APPENDIX. Anderson–Kubo resolvent and continued fraction for Markovian modulation

1. Model, conventions and result

A model emitter in hexagonal boron nitride has the transition frequency ω₀ + Ω(t). Its charge surroundings jump among M discrete Stark states, and Ω(t) = Ω_j while state j is occupied. The premises are a classical environment that the emitter does not act on, a transition dipole independent of j, and no broadening other than that from Ω(t). All frequencies are angular, and ω is measured from ω₀.

The populations obey dp/dt = W p. For j ≠ k, W_jk is the rate of the jump k → j, and each column of W sums to zero. The process is stationary, so W p = 0. The row vector 1 has all entries equal to one, and Ω also denotes the diagonal matrix of the shifts. With E for the average over the process,

  φ(t) = E exp[i ∫₀ᵗ Ω(t′) dt′],  φ̂(s) = ∫₀^∞ e^(−st) φ(t) dt, Re s > 0.

The normalised line is the Fourier transform (1/2π) ∫ e^(−iωt) φ(t) dt over all t, taken with a factor e^(−ε|t|) and ε → 0⁺. Stationarity gives φ(−t) = φ(t)*, hence I(ω) = (1/π) Re φ̂(iω + 0⁺).

Result A. Wherever the inverse exists,

  I(ω) = (1/π) Re 1·[i(ω − Ω) − W]⁻¹·p.

Result B. Let Ω(t) = (Δ/√N) Σ_k σ_k(t), with N independent jumpers σ_k = ±1, each flipping at the rate γ/2 in both directions. For N → ∞ at fixed Δ > 0 and γ = 1/τc > 0, Ω(t) tends to the Gaussian–Markov process with E Ω(t)Ω(0) = Δ² e^(−γ|t|), and

  I(ω) = (1/π) Re 1/(iω + Δ²/(iω + γ + 2Δ²/(iω + 2γ + 3Δ²/(…)))).

Meaning of the infinite fraction. Let 0 ≤ b_n ≤ nΔ², Re s ≥ 0 and

  K_n = b_n/(s + nγ + K_(n+1)).

If Re K_(n+1) ≥ 0, the denominator has a real part of at least nγ. Therefore Re K_n ≥ 0 and |K_n| ≤ Δ²/γ. Two tails K_(n+1) and K′_(n+1) of this kind give

  |K_n − K′_n| ≤ [Δ²/(nγ²)] |K_(n+1) − K′_(n+1)|.

Replacing a tail K_(m+1), with |K_(m+1)| ≤ Δ²/γ, by zero thus changes K₁ by at most

  B_m = (Δ²/γ)(Δ²/γ²)^m / m!,

which tends to zero as m grows. For b_n = nΔ² the truncated fractions therefore converge, uniformly in Re s ≥ 0. Their limit K₁ is analytic for Re s > 0 and continuous up to the imaginary axis. There K₁ = Δ²/(s + γ + K₂) has a positive real part, so 1/(s + K₁) is continuous there too.

2. First derivation: conditional averages and a ladder of collective modes

The resolvent. Let y_j(t) be the average of exp[i ∫₀ᵗ Ω dt′] restricted to histories that are in state j at time t. During dt the phase factor grows by 1 + iΩ_j dt and the jumps redistribute the weight:

  y_j(t + dt) = (1 + iΩ_j dt) y_j(t) + Σ_k W_jk y_k(t) dt + O(dt²).

A jump inside dt alters the phase by a further amount of order dt, and its probability is of order dt, so this correction is within O(dt²). Hence

  dy/dt = (iΩ + W) y,  y(0) = p,  φ(t) = 1·y(t).

The phase factors have modulus one and the jumps conserve probability, so Σ_j |y_j| does not grow, whatever the initial vector. The Laplace transform exists for Re s > 0 and gives

  φ̂(s) = 1·(s − iΩ − W)⁻¹·p.

Setting s = iω + 0⁺ yields result A.

The ladder for N jumpers. One jumper has the stationary vector a = (1/2, 1/2) and the vector d = (1/2, −1/2). Its generator gives zero on a and −γd on d. Multiplication by σ exchanges a and d. Let e_n be the sum, over all choices of n jumpers, of the product vectors with d on the chosen jumpers and a on the others. Put h_n = n! N^(−n/2) e_n. Then

  W h_n = −nγ h_n,  1·h_n = δ_n0,  p = h₀.

Under Σσ_k, each choice of n + 1 jumpers is reached from n + 1 choices of n, and each choice of n − 1 is reached from N − n + 1 choices of n. Hence

  Σ_k σ_k e_n = (n + 1) e_(n+1) + (N − n + 1) e_(n−1),

  Ω h_n = Δ [h_(n+1) + n(1 − (n−1)/N) h_(n−1)].

Write (s − iΩ − W)⁻¹ p = Σ c_n h_n. Comparing coefficients gives

  (s + nγ) c_n − iΔ [c_(n−1) + (n + 1)(1 − n/N) c_(n+1)] = δ_n0,

with c₋₁ = 0, and φ̂_N = c₀. Define K_n = −iΔ n(1 − (n−1)/N) c_n/c_(n−1). For n ≥ 1 the equation becomes c_n (s + nγ + K_(n+1)) = iΔ c_(n−1), so that

  K_n = nΔ²(1 − (n−1)/N)/(s + nγ + K_(n+1)),  K_(N+1) = 0,

  φ̂_N(s) = 1/(s + K₁).

This finite fraction holds for each N. Its denominators do not vanish for Re s > 0, so the recursion from n = N downwards constructs the solution.

The limit. At fixed n the numerator tends to nΔ². The bound B_m does not depend on N, so cutting at level m, letting N → ∞ and then m → ∞ gives the infinite fraction.

It remains to identify the limiting process. For t₁ ≥ … ≥ t_k,

  E Ω(t₁)…Ω(t_k) = 1·Ω e^(W(t₁−t₂)) Ω … e^(W(t_(k−1)−t_k)) Ω·h₀.

This product involves levels n ≤ k, so its limit follows from

  Ω h_n → Δ [h_(n+1) + n h_(n−1)],  W h_n = −nγ h_n.

The Ornstein–Uhlenbeck process has the same relations. With x = Ω/Δ, its density obeys ∂P/∂t = γ ∂_x(x + ∂_x)P. The functions He_n(x) e^(−x²/2)/√(2π) have the eigenvalues −nγ, satisfy x He_n = He_(n+1) + n He_(n−1), and integrate to δ_n0. All joint moments thus tend to those of this stationary Gaussian–Markov process.

The ladder coefficients are non-negative and bounded by their limits. The moments of ∫₀ᵗ Ω dt′ therefore converge as well, by dominated convergence. A Gaussian law is determined by its moments, so φ_N(t) → φ(t). Since |φ_N| ≤ 1, the transforms converge for Re s > 0. The infinite fraction is therefore φ̂(s) of the Gaussian–Markov process, and s → iω gives result B.

3. Second derivation: jump histories and a hierarchy in time

The resolvent. Split W = V − Γ, where V holds the jump rates and the diagonal matrix Γ holds the total exit rates Γ_j. A history consists of stays in j₀, j₁, …, j_n. A stay of duration τ in j carries the survival probability e^(−Γ_jτ) and the phase factor e^(iΩ_jτ). In the Laplace transform each stay, including the last, contributes

  ∫₀^∞ e^(−(s + Γ_j − iΩ_j)τ) dτ = 1/(s + Γ_j − iΩ_j).

With G = (s + Γ − iΩ)⁻¹, the sum over all histories is

  φ̂(s) = Σ_(n≥0) 1·G(VG)ⁿ·p.

The moduli in column j of VG add up to Γ_j/|s + Γ_j − iΩ_j| ≤ Γ_j/(Re s + Γ_j) < 1, so the series converges for Re s > 0. Its sum is

  G(1 − VG)⁻¹ = (G⁻¹ − V)⁻¹ = (s − iΩ − W)⁻¹.

With s = iω + 0⁺ this is result A.

The Gaussian limit. The number of flips of one jumper in time t is Poissonian with mean γt/2, so E σ(t)σ(0) = e^(−γt). Put X = ∫₀ᵗ σ dt′, which satisfies |X| ≤ t and has vanishing odd moments. For one jumper of amplitude a,

  E e^(iaX) = 1 − a²C(t) + r,  |r| ≤ a⁴t⁴/24,

  C(t) = ∫₀ᵗ (t − τ) e^(−γτ) dτ = (e^(−γt) − 1 + γt)/γ².

Independence makes φ_N the N-th power of this average at a = Δ/√N. Therefore

  φ_N(t) → φ(t) = exp[−Δ²C(t)].

With a finite sum Σ λ_l Ω(t_l) in place of the integral, the same expansion gives the limit exp[−(Δ²/2) Σ λ_l λ_m e^(−γ|t_l−t_m|)]. This is the characteristic function of a Gaussian process with covariance Δ²e^(−γ|t|). By Doob's theorem a stationary Gaussian process with an exponential covariance is Markovian.

The fraction. Let u(t) = (1 − e^(−γt))/γ and F_n = uⁿφ. From dC/dt = u and du/dt = 1 − γu,

  dF_n/dt = nF_(n−1) − nγF_n − Δ²F_(n+1).

Since F_n(0) = δ_n0, the Laplace transforms obey

  (s + nγ) F̂_n = δ_n0 + nF̂_(n−1) − Δ²F̂_(n+1).

For real s > 0 all F̂_n are positive. The ratios T_n = Δ²F̂_n/F̂_(n−1) then satisfy

  T_n = nΔ²/(s + nγ + T_(n+1)),  φ̂(s) = 1/(s + T₁).

They are positive and smaller than Δ²/γ. By the bound B_m, T₁ equals the infinite fraction K₁. Both φ̂(s) and 1/(s + K₁) are analytic for Re s > 0, so they agree throughout that half-plane. Because C(t) ≥ t/γ − 1/γ², φ is integrable and φ̂ is continuous up to s = iω. This gives result B.

4. A five-state Stark model

Take N = 4. If m jumpers are up, the shift is Δ(m − 2). The upward and downward rates are (4 − m)γ/2 and mγ/2, and the stationary weights are binomial. These five states are a direct case of result A.

The assumed parameters are ħΔ = 0.05 meV, which is also the spacing of the Stark levels, and τc = 20 ps. They give Δ/γ = 1.52. The infinite fraction is evaluated with K₁₇ = 0, for which B₁₆/γ = 7.2 × 10⁻⁸. The dimensionless line heights γI(ω) are:

  ω = 0: five states 0.299; Gaussian limit 0.320
  ω = Δ: five states 0.150; Gaussian limit 0.139

At the centre the five-state line of this model is lower than its Gaussian limit.

The five-state line has a single maximum, at ω = 0, and no separate peaks at the other Stark shifts. Plotted is γI(ω) against ω/Δ for the five states and for the Gaussian limit, both with ħΔ = 0.05 meV and τc = 20 ps. Around ω = ±Δ the order found at the centre is reversed, and the five-state line is the higher one.

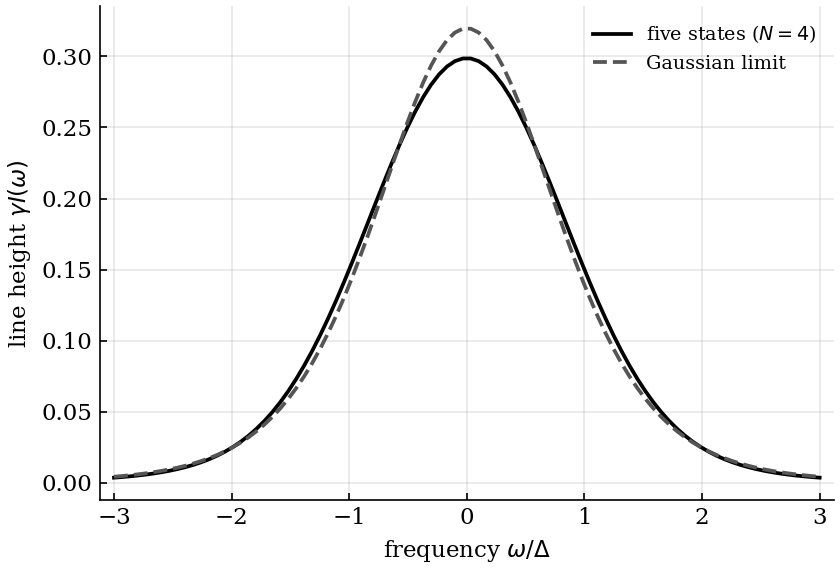

5. What each route assumes

Both routes rest on the premises of Section 1: classical stationary modulation, finite jump rates, a constant dipole and no further broadening. For result B both take independent symmetric jumpers with a common γ, and the limit N → ∞ at fixed Δ.

The first route assumes the Markov property through the equation for conditional averages. Its ladder also needs equal amplitudes, because the modes e_n treat all jumpers alike. In return it gives the terminating fraction for each finite N. It identifies the Gaussian process through joint moments.

The second route assumes the Markov property through exponential waiting times and successive jumps that depend on the current state alone. Its limit uses the factorisation of φ_N, and its fraction uses the explicit Gaussian φ(t) and analytic continuation from s > 0. Equal amplitudes are not needed. For amplitudes a_k with Σ a_k² = Δ² and max a_k → 0, the remainders sum to at most t⁴Δ² max a_k²/24. Since Σ a_k⁴ ≤ Δ² max a_k² also vanishes, the product again tends to exp[−Δ²C(t)].